Crossover between surface-selected and strain-selected grain texture

Statement

A flat film of thickness h is bonded to a rigid substrate at z = 0 and has a traction-free top face at z = h. Its grains are columns that span the thickness. Each has one of two orientations, i = 1 or 2, with a threefold or fourfold symmetry axis along z. The temperature is constant, strains are small and the film is linearly elastic. Three quantities enter.

G_i is the total interface energy, the sum of the free energies per unit area of the top face and of the interface with the substrate. It is taken to be independent of thickness and strain.

e is the in-plane elastic strain, common to both orientations. Away from grain boundaries ε_xx = ε_yy = e and ε_xy = 0, measured from the stress-free state and positive in tension.

M_i is the biaxial modulus, defined by σ_xx = σ_yy = M_i e in that state.

Let orientation 1 have the lower interface energy and orientation 2 the lower modulus, so that ΔG = G₂ − G₁ and ΔM = M₁ − M₂ are both positive. For e ≠ 0 the favoured texture changes from 1 to 2 as the thickness rises through

h_c = (G₂ − G₁)/[(M₁ − M₂)e²].   (1)

Below h_c the interfaces select orientation 1; above it the strain energy selects orientation 2. "Favoured" has two meanings, each proved below: a film of that orientation has the lower free energy, and the force on a boundary between the two orientations acts to enlarge it. The sign of e drops out. At fixed thickness the same change occurs when |e| rises through

e_c = √[ΔG/(ΔM h)].   (2)

For a cubic crystal define the bulk modulus κ = (C₁₁ + 2C₁₂)/3 and the shear modulus C′ = (C₁₁ − C₁₂)/2, with κ, C′ and C₄₄ positive. Grains with [001] or [111] along z then have

M = 18κμ/(3κ + 4μ), with μ = C′ for 001 and μ = C₄₄ for 111.   (3)

Subtraction gives

M₀₀₁ − M₁₁₁ = 54κ²(C′ − C₄₄)/[(3κ + 4C′)(3κ + 4C₄₄)],   (4)

so the 111 grains have the lower biaxial modulus when C₄₄ < C′.

Example: a TiN gate film

Compiled values for rock-salt TiN (X. Wang et al. 2016, temperature not stated) are C₁₁ = 625 GPa, C₁₂ = 165 GPa and C₄₄ = 163 GPa. They give κ = 318 GPa and C′ = 230 GPa, which exceeds C₄₄. From (3) and (4),

M₀₀₁ = 703 GPa, M₁₁₁ = 581 GPa, ΔM = 122 GPa.

Thus 001 takes the role of orientation 1 and 111 that of orientation 2.

Consider a model film with these bulk constants, lying on a gate oxide and wafer that together act as the rigid substrate. Assume that the 001 grains have the lower interface energy, by ΔG = 0.2 J/m², and assume a compressive strain of magnitude 1 %. The compressive stress is then 7.03 GPa in the 001 grains and 5.81 GPa in the 111 grains. The strain energy densities differ by ΔM e² = 12.2 MJ/m³, and

h_c = 16.4 nm.

Halving the strain raises this fourfold, to 65.7 nm. For three thicknesses, the free energy per unit area of a 111 film minus that of a 001 film, ΔG − ΔM e²h, and the crossover strain (2) are as follows.

h = 5 nm: difference 0.139 J/m², 001 favoured; e_c = 1.81 %.
h = 10 nm: difference 0.0783 J/m², 001 favoured; e_c = 1.28 %.
h = 40 nm: difference −0.287 J/m², 111 favoured; e_c = 0.641 %.

These results rest on the assumed ΔG and e and belong to the model film.

Each line in the figure crosses zero at its own h_c, with 001 favoured at smaller thicknesses and 111 at larger ones. The lines show the free energy difference ΔG − ΔM e²h against h for strains of magnitude 1 %, 0.75 % and 0.5 %, at fixed ΔG = 0.2 J/m² and ΔM = 122 GPa. All start from ΔG and fall with a slope proportional to e², so halving the strain moves the crossing from 16.4 nm to 65.7 nm.

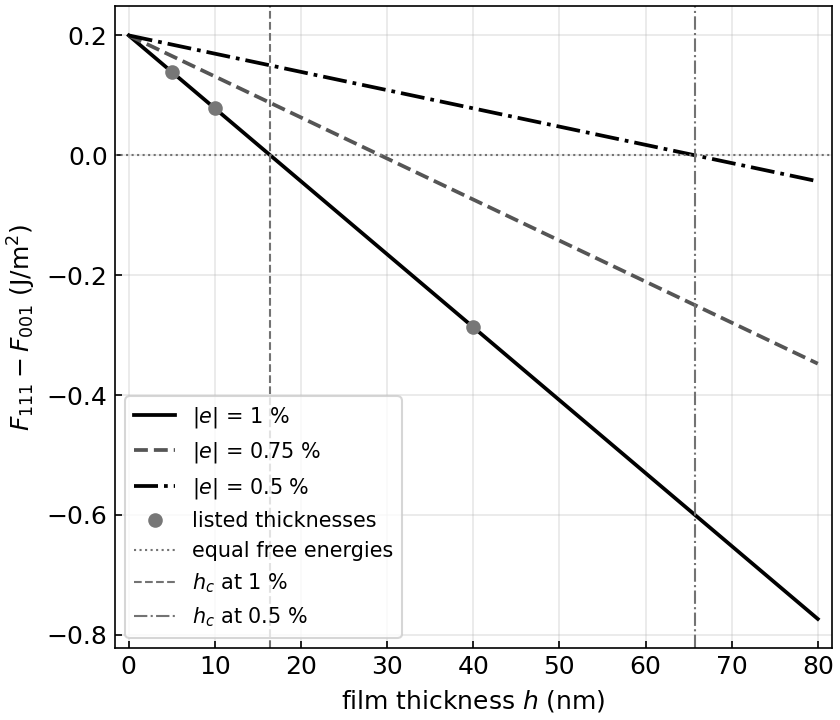

First derivation: minimum of the free energy

This route treats each grain as uniformly strained and minimises the free energy, first over the strain components that the substrate leaves free and then over the share of each orientation.

The substrate fixes ε_xx, ε_yy and ε_xy. The components ε_zz, ε_xz and ε_yz take the values that minimise the elastic energy density w. Since w is a positive definite quadratic form, the minimum is unique and must share the rotational symmetry about z. A nonzero pair (ε_xz, ε_yz) would be turned by a rotation through 90° or 120°, so both vanish. With n the unit normal of the film, the strain is therefore

ε_jk = e δ_jk + d n_j n_k,

with one free number d = ε_zz − e.

At the minimum w is stationary in ε_zz, so a change of e alters it at the rate dw/de = σ_xx + σ_yy = 2Me. Integration from the stress-free state gives

w = Me².   (5)

To find M for a cubic crystal, write w in the cube axes a, b, c, using tensor shear strains and the trace θ = ε_aa + ε_bb + ε_cc:

w = ½κθ² + C′[(ε_aa − θ/3)² + (ε_bb − θ/3)² + (ε_cc − θ/3)²] + 2C₄₄(ε_ab² + ε_bc² + ε_ca²).

For both orientations θ = 3e + d. For n along [001] the shear strains vanish and the three differences in the square bracket are −d/3, −d/3 and 2d/3, whose squares add to 2d²/3. For n along [111] those differences vanish and each of the three shear strains is d/3. Both cases take the form

w = ½κ(3e + d)² + (2/3)μd²,

with μ as in (3). Setting ∂w/∂d = 0 gives d = −9κe/(3κ + 4μ), and hence 3e + d = 12μe/(3κ + 4μ). Then

w = (72κμ² + 54κ²μ)e²/(3κ + 4μ)² = 18κμe²/(3κ + 4μ).

Comparison with (5) proves (3).

A film of orientation i thus has the free energy per unit area

F_i = G_i + M_i e²h,   (6)

apart from the free energy of the unstrained bulk, which is the same for both orientations. Let orientation 2 cover a fraction φ of the area. In the limit of wide grains the boundary length per unit area tends to zero, and the areas contribute additively: F = (1 − φ)F₁ + φF₂. Therefore

dF/dφ = F₂ − F₁ = ΔG − ΔM e²h.   (7)

This slope does not depend on φ. Where it is positive the minimum lies at φ = 0, and where it is negative the minimum lies at φ = 1. It passes from positive to negative at h = ΔG/(ΔM e²), which proves (1). Solving the same condition for |e| gives (2).

Second derivation: force on a grain boundary

This route solves no minimum problem. It finds the force on one boundary from mechanical equilibrium and a conservation law, and it keeps the nonuniform field around the boundary. Such a field must exist, because the unequal stresses M₁e and M₂e cannot meet with continuous traction.

Place a plane boundary at x = s, with grain 1 at x < s and grain 2 at x > s. Nothing depends on y. Measure the displacement u(x, z) from the state with ε_xx = ε_yy = e and all other strains zero, so that the strain is this constant tensor plus ½(∂_j u_k + ∂_k u_j). Repeated indices are summed over x, y, z. In each grain σ_jk = ∂w/∂ε_jk and ∂_k σ_jk = 0. At the substrate u = 0, and at the top face σ_jz = 0. Across the boundary u_j and the traction σ_jx are continuous. Far from it u depends on z alone.

Move the boundary by δs, and let δu be the resulting change of displacement at a fixed point. Superscripts − and + mark values just beside the boundary in grains 1 and 2. The elastic energy U per unit length of boundary changes because a strip changes orientation and because the field readjusts:

δU = δs ∫(w⁻ − w⁺) dz + ∬σ_jk ∂_k δu_j dx dz.

Integrals over z run from 0 to h. Apply the divergence theorem to the last term in each grain. The top face contributes nothing because its traction vanishes, and the substrate and the distant ends contribute nothing because δu vanishes there. What remains is ∫σ_jx(δu_j⁻ − δu_j⁺) dz. The displacement must be continuous at the new position of the boundary, which requires

δu_j⁻ − δu_j⁺ = −δs(∂_x u_j⁻ − ∂_x u_j⁺).

Hence δU = (J⁻ − J⁺)δs, where

J(x) = ∫P dz, P = w − σ_jx ∂_x u_j.

P is the xx component of Eshelby's energy-momentum tensor. The same movement changes the interface energy by (G₁ − G₂)δs and leaves the area of the grain boundary unchanged. The force per unit length, defined as the energy released per unit advance and counted positive when it enlarges grain 1, is

f = ΔG + J⁺ − J⁻.   (8)

The near field need not be known to evaluate J. Within a grain the elastic constants are uniform, so ∂_x w = σ_jx ∂_x∂_x u_j + σ_jz ∂_z∂_x u_j. Equilibrium gives ∂_x σ_jx = −∂_z σ_jz. Together these yield

∂_x P = σ_jz ∂_z∂_x u_j + (∂_z σ_jz)∂_x u_j = ∂_z(σ_jz ∂_x u_j).

On integration over the thickness, dJ/dx equals the value of σ_jz ∂_x u_j at z = h minus its value at z = 0. The first is zero because σ_jz = 0, and the second because u = 0 all along the substrate. So J is constant within each grain and may be evaluated far from the boundary.

There ∂_x u = 0, so P = w. Equilibrium reduces to ∂_z σ_jz = 0, and the free top face makes σ_jz zero throughout the thickness. The remaining stress is σ_xx = σ_yy = M_i e, so that w = ½σ_jk ε_jk = M_i e². Thus J⁻ = M₁e²h and J⁺ = M₂e²h, and (8) becomes

f = ΔG − ΔM e²h = ΔG(1 − h/h_c).   (9)

The force enlarges grain 1 for h < h_c and grain 2 for h > h_c, which proves (1) again.

The cubic moduli follow here from Hooke's law. The distant stress is σ(δ_jk − n_j n_k), with σ = Me. Its mean normal stress 2σ/3 produces a strain 2σ/(9κ) in every direction. Its deviator is σ(δ_jk/3 − n_j n_k). In the cube axes this deviator is diagonal for 001, where the strain deviator is the stress deviator divided by 2C′. For 111 its diagonal vanishes, and the divisor is 2C₄₄. Along any direction in the film plane the stress deviator has the normal component σ/3, so

e = σ[2/(9κ) + 1/(6μ)].

This gives 1/M = 2/(9κ) + 1/(6μ), which is (3).

What each route assumes

Both routes use linear elasticity at constant temperature, a flat film of uniform thickness with a free top face, columnar grains, and constant interface energies. Both take e to be the same in the two orientations and unchanged when one replaces the other, so no plastic flow accompanies the change. Both need ΔG and ΔM to have the same sign for a crossover to exist: by (7) or (9), an orientation with both the lower G and the lower M is favoured at every thickness.

The first route assumes uniform strain within each grain and the limit of wide grains, in which the energy of the boundaries and of the disturbed zones beside them drops out of F. It needs no particular boundary shape. It treats φ as free to vary, and its result is the texture of lowest free energy. Because it treats each orientation separately, it extends to unequal fixed strains e₁ and e₂: equation (6) then gives h_c = ΔG/(M₁e₁² − M₂e₂²), provided the denominator is positive.

The second route assumes one isolated plane boundary, normal to the film, that moves without changing its shape or its own energy and neither slides nor opens. It uses the rigid substrate to set u = 0 at z = 0, and it needs each grain to extend far enough to reach its uniform state. The divergence theorem and the constancy of J require that the stresses grow more slowly than r^(−1/2) at small distance r from the upper and lower edges of the boundary. Under these premises the disturbed zone is included and has no effect on the force. The route gives the direction of boundary motion, provided the velocity has the sign of f.

The force (9) equals the slope (7), so the local force and the overall free energy select the same orientation at each thickness. Neither route contains a boundary mobility, and (1) therefore fixes the direction of the texture change without fixing its rate.